The r(2,−1) resonance and the axial rotational constant A₀ of a CHF₃-type molecule

1. Model and result

Take a model molecule of the CHF₃ type, assumed to be a symmetric top of C₃ᵥ symmetry in field-free space. The aim is to obtain its rotational constant about the threefold axis from infrared line positions.

The body axis z is the threefold axis, and xz is a mirror plane. A denotes the rotational constant about z and B the one about a perpendicular axis, whichever is larger. Energies are wavenumbers, and angular momenta are in units of ħ. A rotational state has total angular momentum J, signed projection k on z, and projection M on the laboratory axis Z. The operator Ĵ² has the eigenvalue J(J+1). Its body components are Jx, Jy and Jz, and J± = Jx ± iJy.

The vibrational ground state is taken to have the energies

E₀(J,k) = B₀J(J+1) + (A₀−B₀)k² − D_J J²(J+1)² − D_JK J(J+1)k² − D_K k⁴,   (1)

where the three D are centrifugal distortion constants.

A degenerate fundamental holds one quantum in a pair of vibrations of equal frequency. Their coordinates qx = ρ cos α and qy = ρ sin α transform like x and y. The two vibrational states have angular factors exp(ilα) with l = ±1, and the ground state has l = 0. Before any coupling, the upper states |k,l⟩ are taken to have the energies

E(J,k,l) = ν₀ + BJ(J+1) + (A−B)k² − 2Aζkl.   (2)

Here ν₀ is the band origin, A and B belong to the upper state, and the Coriolis constant ζ couples vibrational angular momentum to rotation about z.

Two further premises complete the model. First, the upper state has one coupling term, which acts within the fundamental. It is built from {Jz,Jx} and {Jz,Jy}, where {U,V} = UV + VU, with coefficients quadratic in qx and qy. Second, the vibrating dipole has the body components μ′(qx, qy, 0), with constant μ′.

The result has three parts. The coupling joins |k,−1⟩ to |k−1,+1⟩ with the matrix element

W = r(2k−1)√[J(J+1) − k(k−1)].   (3)

This equation fixes the normalisation of the constant r, taken to be nonzero. The label r(2,−1) records the changes Δl = +2 and Δk = −1. The uncoupled states are separated by

G = E(J,k,−1) − E(J,k−1,+1) = (2k−1)δ,   δ = A(1+2ζ) − B.   (4)

The coupling allows lines with Δ(k−l) = ±3. One such line and one ordinary line, ending on the same upper level, close a loop with the ground levels (J,K) and (J,K+3). Their wavenumbers differ by

L = 6n[A₀ − B₀ − D_JK J(J+1)] − D_K[(K+3)⁴ − K⁴],   n = K + 3/2.   (5)

Both derivations take K ≥ 0 and J ≥ K+3, and they use Q lines, in which J does not change. The coupled pair is the one with k = K+2:

|a⟩ = |K+1,+1⟩,   |b⟩ = |K+2,−1⟩.

We abbreviate

X = J(J+1) − (K+1)(K+2),   R = √(δ² + 4r²X).

2. First route: operator algebra and stationary states

Step 1. Find the operator from a selection rule.

Relabelling the three equivalent atoms advances the body frame about z by 2π/3. It sets α, which is measured from the body x axis, back by the same angle. The state |k,l⟩ is therefore multiplied by exp[2πi(k−l)/3]. The Hamiltonian is unchanged by the relabelling, so its matrix elements change k−l by multiples of 3.

Body components obey [Jx,Jy] = −iJz and its cyclic permutations. Hence [Jz,J₊] = −J₊, so J₊ lowers k by one and J₋ raises it. A coefficient quadratic in qx and qy changes l by 0, +2 or −2. Combined with Δk = −1, these give Δ(k−l) = −1, −3 and +1, and the selection rule keeps the second.

Let σ₊ turn l = −1 into l = +1 and annihilate l = +1, and let σ₋ be its adjoint. The coupling is then

H′ = r[σ₊{Jz,J₊} + σ₋{Jz,J₋}].   (6)

Hermiticity makes the coefficients of the two terms complex conjugates. Reflection in the xz plane reverses l and Jz and sends J₊ to −J₋, which exchanges the two terms. The coefficients are thus equal, and r is real.

Step 2. Evaluate the matrix element.

The commutation rule gives J₋J₊ = Ĵ² − Jz² + Jz. The squared length of J₊|k⟩ is therefore J(J+1) − k(k−1). With phases chosen to make the element positive,

J₊|k⟩ = √[J(J+1) − k(k−1)] |k−1⟩.

In {Jz,J₊}, the operator Jz acts once before the lowering and once after it. It contributes k + (k−1) = 2k−1, which proves (3).

Step 3. Find the gap and diagonalise.

Subtracting the energies (2) gives

G = (A−B)[k² − (k−1)²] + 2Aζ[k + (k−1)] = (2k−1)(A − B + 2Aζ),

which is (4).

Under (6) each state has at most one partner, so |a⟩ and |b⟩ form a closed two-state block. Let Ē be the mean of their uncoupled energies. The diagonal elements are Ē − G/2 and Ē + G/2, with G = 2nδ, and the off-diagonal element is W = 2nr√X. Introduce the rotated states

|1⟩ = cos η |a⟩ − sin η |b⟩,
|2⟩ = sin η |a⟩ + cos η |b⟩.

The element between them is W cos 2η − (G/2) sin 2η. It vanishes for cos 2η = δ/R and sin 2η = 2r√X/R. The energies and the mixing weight w = sin²η are then

E₁ = Ē − nR,   E₂ = Ē + nR,   w = (1 − δ/R)/2.   (7)

The factor 2n has cancelled from w, because the coupling and the gap both contain it. All the pairs therefore come into resonance under one condition, δ = 0, at which w = 1/2. For δ > 0, expansion to lowest order in r gives w ≈ r²X/δ².

Step 3 gives the mixing weight (7), plotted here against δ for J = 30, an assumed r = 0.0002 cm⁻¹ and the pairs with K = 4, 16 and 27. All three curves pass through w = 1/2 at δ = 0, and the resonance narrows as K rises, because its width in δ scales as |r|√X. The worked example of Section 5 lies in the wing, at δ = 0.0290 cm⁻¹, where the pair with K = 4 has w = 0.0380.

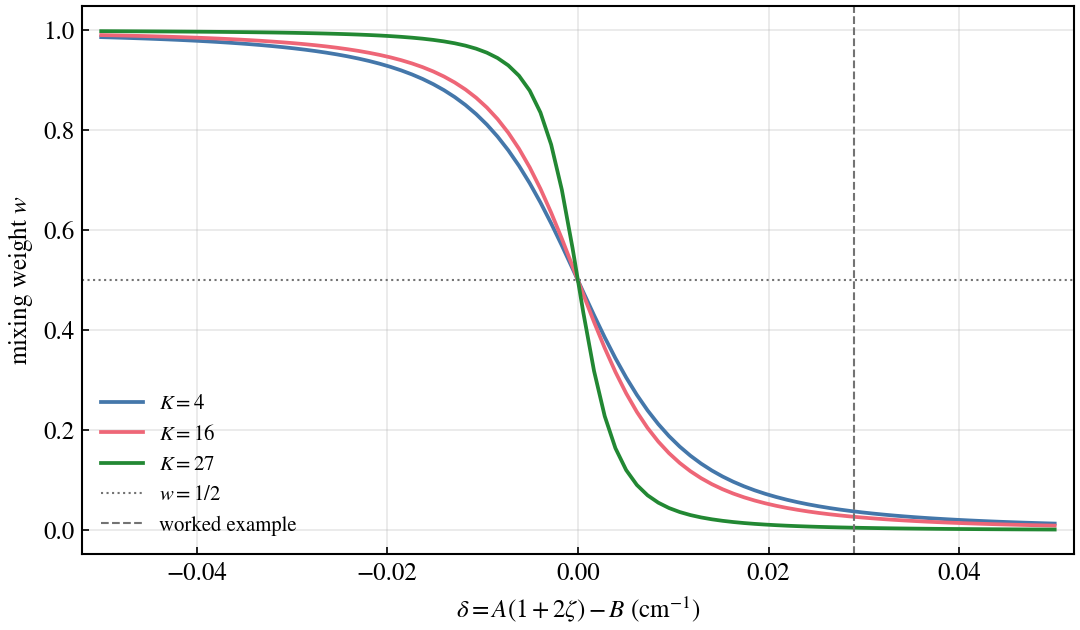

Step 4. Find the lines.

Let λx and λy be the direction cosines between Z and the body axes x and y. With λ± = λx ± iλy and q± = qx ± iqy, the laboratory dipole is

μ_Z = (μ′/2)(q₊λ₋ + q₋λ₊).

Within one J, the projection theorem for vector operators replaces λ± by M J±/[J(J+1)]. Since q₊ raises l and J₋ raises k, the dipole changes k and l together and conserves k−l. The state |a⟩ has k−l = K and is reached from ground level K. The state |b⟩ has k−l = K+3 and is reached from ground level K+3.

Define the strength of a line as its squared dipole element, without population factors. Apart from a factor common to all Q lines of one J, the ladder elements give the uncoupled strengths

Sa = (J−K)(J+K+1),   Sb = (J−K−2)(J+K+3).   (8)

Projecting |1⟩ and |2⟩ on |a⟩ and |b⟩ gives four lines:

K → 1, with strength (1−w)Sa
K → 2, with strength wSa
K+3 → 1, with strength wSb
K+3 → 2, with strength (1−w)Sb

For δ > 0, level 1 is mainly |a⟩ and level 2 is mainly |b⟩. Label each level by the k−l of its main component. Then K → 2 has Δ(k−l) = +3, and K+3 → 1 has Δ(k−l) = −3. These two are the perturbation-allowed lines, and their strengths vanish as r → 0. For δ < 0 the two levels exchange roles.

Step 5. Close the loop.

A line lies at the upper energy minus the lower energy. For either upper level, i = 1 or 2, the upper energy cancels from the difference

L = ν(K → i) − ν(K+3 → i) = E₀(J,K+3) − E₀(J,K).

The terms of (1) that do not contain k cancel as well. Since (K+3)² − K² = 6n, the remaining terms give (5).

3. Second route: wavefunctions and the response to a pulse

This route starts again from the model of Section 1. It solves the time-dependent Schrödinger equation in angular coordinates and reads the lines from the oscillating dipole.

Step 1. Find the operator from geometry.

Write the coupling as gx{Jz,Jx} + gy{Jz,Jy}. The coefficients are the xz and yz elements of a tensor of rotational constants, so (gx, gy) turns about z like a vector.

Turning the vibrational displacement by 2π/3 gives the same distorted molecule turned by 2π/3. Thus gx + igy must gain the factor exp(2πi/3) when α grows by 2π/3. The quadratic forms available are ρ², ρ² exp(2iα) and ρ² exp(−2iα). The last gains this factor and the other two do not. Mirror symmetry makes gx even and gy odd in α, so its coefficient is real. The coupling becomes

H′ = r[exp(2iα){Jz,J₊} + exp(−2iα){Jz,J₋}],   (9)

where r includes the average of ρ² over the radial wavefunction. Terms in exp(±3iα) that H′ produces lie outside the fundamental and are dropped under the first premise.

Step 2. Construct the rotational functions.

Use Euler angles φ, θ, χ in the z-y-z convention, with χ the angle of rotation about the body axis. Then Jz = −i∂/∂χ, and

J± = exp(∓iχ)[±∂/∂θ − i cot θ ∂/∂χ + (i/sin θ) ∂/∂φ].

For M = J, take the functions

F(k) = f(k) exp(iJφ + ikχ),   f(k) = [cos(θ/2)]^(J+k) [−sin(θ/2)]^(J−k).

With T = tan(θ/2), we have

df(k)/dθ = ½[(J−k)/T − (J+k)T] f(k),
cot θ = ½(1/T − T),   1/sin θ = ½(1/T + T).

The terms in 1/T cancel in J₊F(k), and the terms in T cancel in J₋F(k). Since f(k−1) = −T f(k), this leaves

J₊F(k) = (J+k)F(k−1),   J₋F(k) = (J−k)F(k+1).   (10)

Applying Ĵ² = ½(J₊J₋ + J₋J₊) + Jz² now gives J(J+1)F(k), so these functions have the required angular momentum.

For whole numbers p and m, Euler's beta integral over 0 ≤ θ ≤ π reads

∫ [cos²(θ/2)]^p [sin²(θ/2)]^m sin θ dθ = 2(p!)(m!)/(p+m+1)!.   (11)

The norm N(k) = ∫ f(k)² sin θ dθ is this integral with p = J+k and m = J−k, so N(k−1)/N(k) = (J−k+1)/(J+k).

Step 3. Derive the equations of motion.

Use the scaled time τ = 2πct, with c the speed of light, so that i∂Ψ/∂τ = HΨ. Leaving out the common radial function and constant factors, insert

Ψ = a(τ) exp(iα) F(k−1)/√N(k−1) + b(τ) exp(−iα) F(k)/√N(k).

By (9) and (10), b drives a with the coefficient r(2k−1)(J+k)√[N(k−1)/N(k)]. In turn, a drives b with the coefficient r(2k−1)(J−k+1)√[N(k)/N(k−1)]. Both equal r(2k−1)√[(J+k)(J−k+1)]. Because (J+k)(J−k+1) = J(J+1) − k(k−1), this is the W of (3).

The uncoupled Hamiltonian behind (2) is ν₀ + BĴ² + (A−B)Jz² + 2iAζJz ∂/∂α. Put k = K+2, so that n = k − ½ and the two terms of Ψ have the projections n − ½ and n + ½. The Hamiltonian multiplies them by Ē − nδ and Ē + nδ, where

Ē = ν₀ + BJ(J+1) + (A−B)(n² + ¼) + Aζ.

The difference 2nδ is the gap (4). The amplitudes obey

i da/dτ = (Ē − nδ)a + Wb,
i db/dτ = Wa + (Ē + nδ)b.   (12)

For this pair, W = 2nr√X.

Step 4. Apply a pulse.

In these coordinates the laboratory dipole is μ_Z = −μ′ρ sin θ cos(χ+α). To first order, an impulsive field along Z adds to the ground wavefunction a term proportional to μ_Z times that wavefunction. The integrals over χ and α vanish unless Δk = Δl = ±1. By (11), the integral over θ between neighbouring values of k is

−∫ f(k+1) f(k) sin²θ dθ / √[N(k)N(k+1)] = √[(J−k)(J+k+1)]/(J+1).

Setting k = K and k = K+2 gives squared elements in the ratio Sa : Sb of (8).

Within this pair, a molecule in ground level K is thus launched with a = 1 and b = 0, up to a constant factor. A molecule in ground level K+3 is launched with a = 0 and b = 1. The pulse also feeds other pairs, which evolve separately. The complex dipole signals from this pair are proportional to

Sa a(τ) exp[iE₀(J,K)τ] for the first launch,
Sb b(τ) exp[iE₀(J,K+3)τ] for the second.

Step 5. Find the spectrum.

Define the Laplace transform ã(ω) = ∫ a(τ) exp(iωτ) dτ over τ ≥ 0, with Im ω > 0, and likewise for b. Equations (12) become

(ω − Ē + nδ)ã − W b̃ = i a(0),
−W ã + (ω − Ē − nδ)b̃ = i b(0).

Their determinant is P(ω) = (ω − Ē)² − n²R², with the roots ω₁ = Ē − nR and ω₂ = Ē + nR. The first launch gives ã = i(ω − Ē − nδ)/P, and the second gives b̃ = i(ω − Ē + nδ)/P.

A term i/(ω − ω₁) is the transform of exp(−iω₁τ). Partial fractions, with w standing for (1 − δ/R)/2, therefore give

first launch: a(τ) = (1−w) exp(−iω₁τ) + w exp(−iω₂τ),
second launch: b(τ) = w exp(−iω₁τ) + (1−w) exp(−iω₂τ).

Each signal is a doublet. For δ > 0, its component of weight w oscillates at the frequency of the partner state, whose k−l differs by 3. This is the perturbation-allowed line.

Both doublets come from the same two roots, so one is displaced from the other by the difference of the ground frequencies. The ground projections are n − 3/2 and n + 3/2. Their squares differ by 6n, and their fourth powers differ by 6n(2n² + 9/2). The displacement is

L = 6n[A₀ − B₀ − D_JK J(J+1) − D_K(2n² + 9/2)].   (13)

Since 6n(2n² + 9/2) = (K+3)⁴ − K⁴, this is (5).

4. What each route assumes

Both routes assume the ground energies (1), the upper energies (2), one coupling term and a dipole linear in the vibrational coordinates. The ground state is unmixed, and no other vibrational state takes part. The upper state has no centrifugal terms. Its coupling with Δk = Δl = ±2, which conserves k−l and so passes the threefold selection rule, is set to zero. The gap (4) and the energies and weight (7) rest on these choices.

The first route assumes the commutation rules, the symmetry phases of the states and the projection theorem. It takes line strengths from squared dipole elements between stationary states. It needs no explicit rotational wavefunction and covers every M at once.

Its last step uses no property of the upper level except that the two lines share it. Equation (5) therefore holds for any upper-state Hamiltonian, and for upper levels with J−1 or J+1 as well. The conditions are that both lines have nonzero strength, end on the same level and start from ground levels of the same J that obey (1).

The second route assumes the tensor character of the rotational constants and the Euler-angle form of the operators. It treats M = J and relies on the isotropy of space to carry the frequencies over to the other M. It takes the pulse to be impulsive and weak enough for first order, and the later motion to be free and undamped. It needs neither the projection theorem nor eigenvectors: the square root in (3) comes from the norms, and the strengths come from residues.

5. From loops to A₀

With r = 0, the line positions do not determine A₀. To see this, add ε(k−l)² to the energies of both states, with any constant ε. Since

ε(k−l)² = εk² − 2εkl + εl²,

this amounts to raising each of A₀, A, Aζ and ν₀ by ε. A line that conserves k−l stays where it was. A loop, however, changes by 6nε, so it fixes the constant that those lines leave free.

Two ordinary lines that reach one upper level from the same K and neighbouring J give

E₀(J+1,K) − E₀(J,K) = 2(J+1)(B₀ − D_JK K²) − 4D_J(J+1)³.

Such differences at several J and K supply B₀, D_J and D_JK. With these known, define for each loop

Y = L/(6n) + B₀ + D_JK J(J+1),   s = K² + (K+3)².

Because s = 2n² + 9/2, equation (13) becomes the straight line

Y = A₀ − D_K s.   (14)

Two loops with different K determine its intercept and slope:

A₀ = (s₂Y₁ − s₁Y₂)/(s₂ − s₁),   D_K = (Y₁ − Y₂)/(s₂ − s₁).

For a worked example, assume the following parameters. They and the results that follow belong to the model and are not measured properties of CHF₃.

Ground state: A₀ = 0.19 cm⁻¹ and B₀ = 0.35 cm⁻¹.
Distortion: D_J = 4.0 × 10⁻⁷ cm⁻¹, D_JK = −6.0 × 10⁻⁷ cm⁻¹ and D_K = 3.0 × 10⁻⁷ cm⁻¹.
Upper state: ν₀ = 1200 cm⁻¹, A = 0.189 cm⁻¹, B = 0.349 cm⁻¹, ζ = 0.5 and r = 0.0002 cm⁻¹.

These give δ = 0.0290 cm⁻¹. The gap would close at ζ = (B/A − 1)/2 = 0.423.

For J = 30 and K = 4, the gap is G = 0.319 cm⁻¹, the coupling is W = 0.0660 cm⁻¹ and the mixing weight is w = 0.0380. The four Q lines, with strengths on the scale of (8), are:

K → 1, ordinary: 1197.00899 cm⁻¹, strength 875
K+3 → 1, perturbation-allowed: 1202.27122 cm⁻¹, strength 33.7
K → 2, perturbation-allowed: 1197.35422 cm⁻¹, strength 34.6
K+3 → 2, ordinary: 1202.61645 cm⁻¹, strength 854

The first two lines and the last two lines give the same loop, L = -5.26223 cm⁻¹. It is negative because A₀ < B₀ in this model, so the ground energy falls as K rises. A second loop, with the same J and K = 16, gives L = -16.76085 cm⁻¹.

From the unrounded positions, the two points on the line (14) are

s₁ = 65,   Y₁ = 0.1899805 cm⁻¹,
s₂ = 617,   Y₂ = 0.1898149 cm⁻¹.

They return A₀ = 0.1900000 cm⁻¹ and D_K = 3.0 × 10⁻⁷ cm⁻¹, the assumed values. No upper-state constant enters this evaluation.

Finally, let each line position have an independent standard error u, and treat B₀ and D_JK as free of error. Each Y then has the standard error u√2/(6n). Calling these errors u₁ and u₂, the standard error of A₀ is

√(s₂²u₁² + s₁²u₂²)/(s₂ − s₁).

For an assumed u = 0.0001 cm⁻¹, the two loops fix A₀ with a standard error of 4.8 × 10⁻⁶ cm⁻¹.